**1. What is held fixed.** A film of uniform thickness $h$ is divided into grains by vertical, immobile grain boundaries. One grain is a circular cell of radius $R$ on a flat, rigid substrate. The premises are:

- The free surface has the isotropic energy $\gamma_s$ per area, and the grain boundary has the energy $\gamma_b$ per area, with $0<\gamma_b<2\gamma_s$.
- The grain keeps its volume $\pi R^2h$ while its surface relaxes to equilibrium.
- The surface height above the substrate is an axisymmetric function $z(r)$.
- The neighbouring surfaces meet the boundary at the same height and with the same slope angle as the grain's own surface.
- Elastic energy and gravity are left out of the energy.

The edge angle $\theta$ is measured from the horizontal, so that $z'(R)=-\tan\theta$. The groove pierces the film when its root, at height $z_e=z(R)$, comes down to the substrate at $z=0$.

**2. Why the grain carries half of the boundary energy.** Let the groove root rise by $\delta z$. Per unit length of boundary, the boundary energy grows by $\gamma_b\,\delta z$. The two adjoining surfaces meet the boundary at equal angles, so each balances half of this change. The energy assigned to one grain is therefore

$$E=2\pi\gamma_s\int_0^R r\sqrt{1+z'^2}\,dr+\pi R\,\gamma_b\,z(R).$$

The energy of the interface with the substrate is a constant as long as the film covers the whole cell, and it is omitted.

**3. Why the top is a sphere.** Assume first that $z>0$ everywhere. Variations $\delta z$ of either sign are then admissible. Write

$$p=\frac{z'}{\sqrt{1+z'^2}},\qquad |p|<1,$$

and let $\lambda$ be the multiplier for the volume $2\pi\int_0^R r z\,dr$. Stationarity requires

$$2\pi\gamma_s\int_0^R r\,p\,\delta z'\,dr+\pi R\gamma_b\,\delta z(R)-2\pi\lambda\int_0^R r\,\delta z\,dr=0 .$$

Integration by parts gives

$$2\pi R\left[\gamma_s\,p(R)+\frac{\gamma_b}{2}\right]\delta z(R)-2\pi\int_0^R\left[\gamma_s(rp)'+\lambda r\right]\delta z\,dr=0 .$$

The lower boundary term vanishes because $|p|<1$ makes $rp\to0$ at the axis. Variations that vanish at the edge give $(rp)'=-\lambda r/\gamma_s$. One integration yields

$$rp=-\frac{\lambda r^2}{2\gamma_s}+C .$$

Since $rp\to0$ at the axis, $C=0$. Hence $p$ is proportional to $r$, and with $\rho$ defined by $\rho=2\gamma_s/\lambda$,

$$p=-\frac r\rho,\qquad z'=-\frac{r}{\sqrt{\rho^2-r^2}},\qquad z=z_e+\sqrt{\rho^2-r^2}-\sqrt{\rho^2-R^2}.$$

This is a spherical cap of radius of curvature $\rho$, standing on a cylinder of height $z_e$.

**4. Where the edge angle comes from.** The edge height is free, so the bracket that multiplies $\delta z(R)$ must also vanish. With $p(R)=-\sin\theta$ this gives

$$\boxed{\sin\theta=\frac{\gamma_b}{2\gamma_s}},\qquad \rho=\frac{R}{\sin\theta}.$$

The thickness $h$ appears in neither relation. At given $R$ and given energies, a change of $h$ shifts the cap vertically and leaves its shape alone.

**5. Why this stationary profile is a minimum.** The function $\sqrt{1+s^2}$ has the second derivative $(1+s^2)^{-3/2}>0$, and the other term of $E$ is linear in $z$. The volume constraint is linear too. Thus $E$ is convex on the set of profiles of equal volume. Two different profiles in this set cannot differ by a mere constant, so their slopes differ somewhere and the convexity is strict. When $z_e>0$, the cap is therefore the unique minimum among the axisymmetric profiles that cover the cell.

**6. The cap volume, without a skipped line.** Put $c=\cos\theta$ and $s=\sin\theta$, so that $\sqrt{\rho^2-R^2}=\rho c$ and $R=\rho s$. The volume above the level $z_e$ is

$$V=2\pi\int_0^R r\left(\sqrt{\rho^2-r^2}-\rho c\right)dr
=\pi\rho^3\left[\frac23(1-c^3)-s^2c\right].$$

Using $s^2=1-c^2$,

$$V=\frac{\pi\rho^3}{3}(2-3c+c^3)=\frac{\pi\rho^3}{3}(1-c)^2(2+c).$$

Now set $t=\tan(\theta/2)$. Then

$$\frac{1-c}{s}=t,\qquad c=\frac{1-t^2}{1+t^2},\qquad s=\frac{2t}{1+t^2},\qquad \frac{2+c}{3s}=\frac{3+t^2}{6t}.$$

Division by $\pi R^3=\pi\rho^3s^3$ gives

$$\frac{V}{\pi R^3}=\left(\frac{1-c}{s}\right)^2\frac{2+c}{3s}=t^2\,\frac{3+t^2}{6t}=\frac t2+\frac{t^3}{6}.$$

**7. From volume to piercing.** The cylinder below the cap has the volume $\pi R^2z_e$. Conservation, $\pi R^2h=\pi R^2z_e+V$, fixes the root height:

$$z_e=h-R\left(\frac t2+\frac{t^3}{6}\right).$$

The root reaches the substrate at $z_e=0$. For larger $R$ the formula gives $z_e<0$, which no film on a rigid substrate can realise. Comments 3 and 4 show that every equilibrium with $z>0$ throughout has to be this cap, so no such equilibrium is left. The condition for piercing is

$$\boxed{\frac hR\le\frac t2+\frac{t^3}{6},\qquad t=\tan\frac\theta2.}$$

Equality defines the critical radius $R_c$. The condition locates the loss of the continuous film. The shape after the substrate is exposed would also require the energies of the bare substrate and of the film–substrate interface.

**8. The small-angle form and its direction.** Expansion of the right-hand side gives

$$\frac t2+\frac{t^3}{6}=\frac\theta4+\frac{\theta^3}{24}+O(\theta^5),\qquad
\frac{R_c}{h}=\frac4\theta-\frac{2\theta}{3}+O(\theta^3),$$

with $\theta$ in radians. To leading order the condition is

$$\frac Rh\ge\frac4\theta .$$

Because $\tan(\theta/2)>\theta/2$ for $0<\theta<\pi/2$, the full right-hand side exceeds $\theta/4$. Hence $R_c<4h/\theta$: a grain that meets the small-angle condition also meets the full one. In terms of the grain diameter $D=2R$, the small-angle condition reads $D/h\ge8/\theta$.

The critical ratio $h/R_c$ is plotted against the edge angle $\theta$, from the full condition and from its small-angle form; no other parameter enters. A grain whose $h/R$ lies on or below the full curve is pierced, and one above it keeps a continuous film. The two curves merge at small angles, while at larger angles the full one rises increasingly above the straight line.

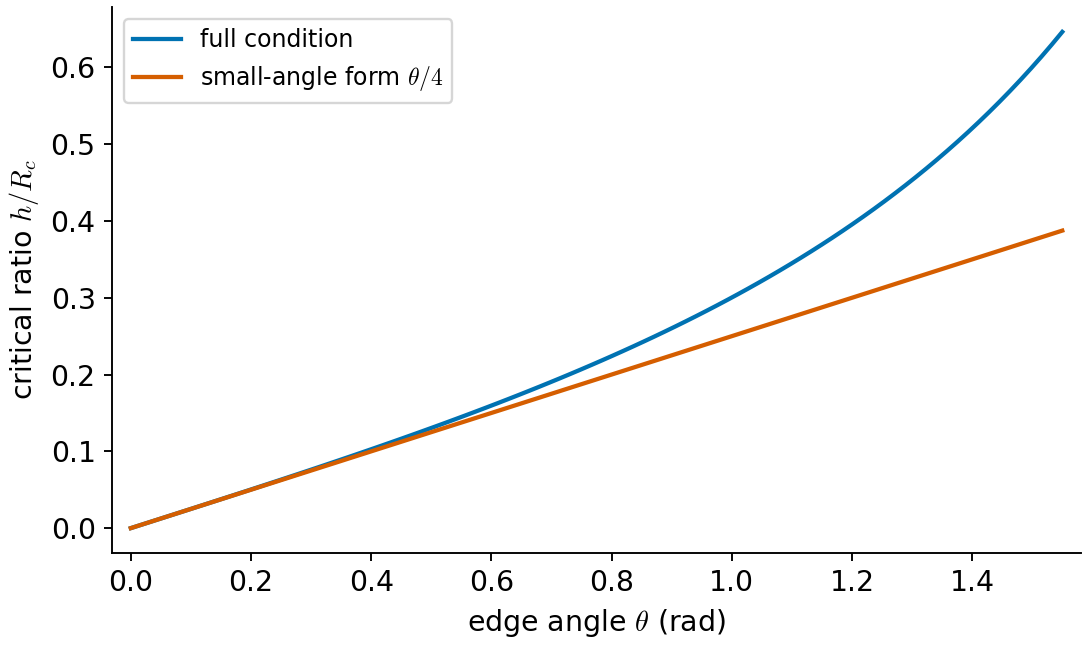

**9. Where the 4 comes from.** For small slopes the cap is the paraboloid

$$z-z_e\approx\frac{\theta R}{2}\left(1-\frac{r^2}{R^2}\right).$$

The mean of the bracket over a disc is $1/2$, so the mean cap height is $\theta R/4$. Setting it equal to $h$ gives the 4.

A long strip grain of half-width $R$ obeys the same variation without the factor $r$. Then $p'$ is constant, symmetry gives $p=0$ on the centre line, and the edge condition is unchanged. The cross-section is therefore the same, but the mean of the bracket over the width is $2/3$. The strip is pierced at $R/h\ge3/\theta$ to leading order. The number 4 thus belongs to the circular outline.

**10. A check that bypasses the edge condition.** Take caps with an arbitrary edge angle $a$ and put $u=\tan(a/2)$, with $0<u<1$. The cap height is $Ru$ and its area is $\pi R^2(1+u^2)$. With the root height taken from volume conservation,

$$\frac{E}{\pi R^2\gamma_s}=1+u^2+\frac{\gamma_b}{\gamma_s}\left(\frac hR-\frac u2-\frac{u^3}{6}\right).$$

The derivative with respect to $u$ vanishes when

$$2u=\frac{\gamma_b}{2\gamma_s}(1+u^2),\qquad\text{that is}\qquad \sin a=\frac{2u}{1+u^2}=\frac{\gamma_b}{2\gamma_s}.$$

The second derivative, $2-(\gamma_b/\gamma_s)u$, is positive for $u<1$ and $\gamma_b<2\gamma_s$. The minimum reproduces the edge angle of comment 4, including the factor 2.

**11. Numbers for a silicide contact film.** Consider a model of a NiSi contact film on Si with $h=$ 25 nm. The assumed energies are $\gamma_s=$ 1.5 J/m² and $\gamma_b=$ 0.9 J/m², so the results below belong to the model. The edge angle follows from

$$\sin\theta=\frac{\gamma_b}{2\gamma_s}=0.300,$$

which gives $\theta=$ 0.305 rad, or 17.5°, and $t=$ 0.154.

| Quantity | Value |
|---|---|
| $t/2+t^3/6$ | 0.0774 |
| Critical radius $R_c$ | 323 nm |
| Critical diameter $2R_c$ | 646 nm |
| Small-angle estimate $4h/\theta$ | 328 nm |

The small-angle estimate lies 1.6 % above $R_c$. A grain of radius 200 nm in the same film is below the critical radius. Its groove root stands at $z_e=$ 9.53 nm and its summit at $z_e+Rt=$ 40.2 nm, so this grain still covers the substrate. Under the stated premises, grains with radii of 323 nm or more are pierced at their edges.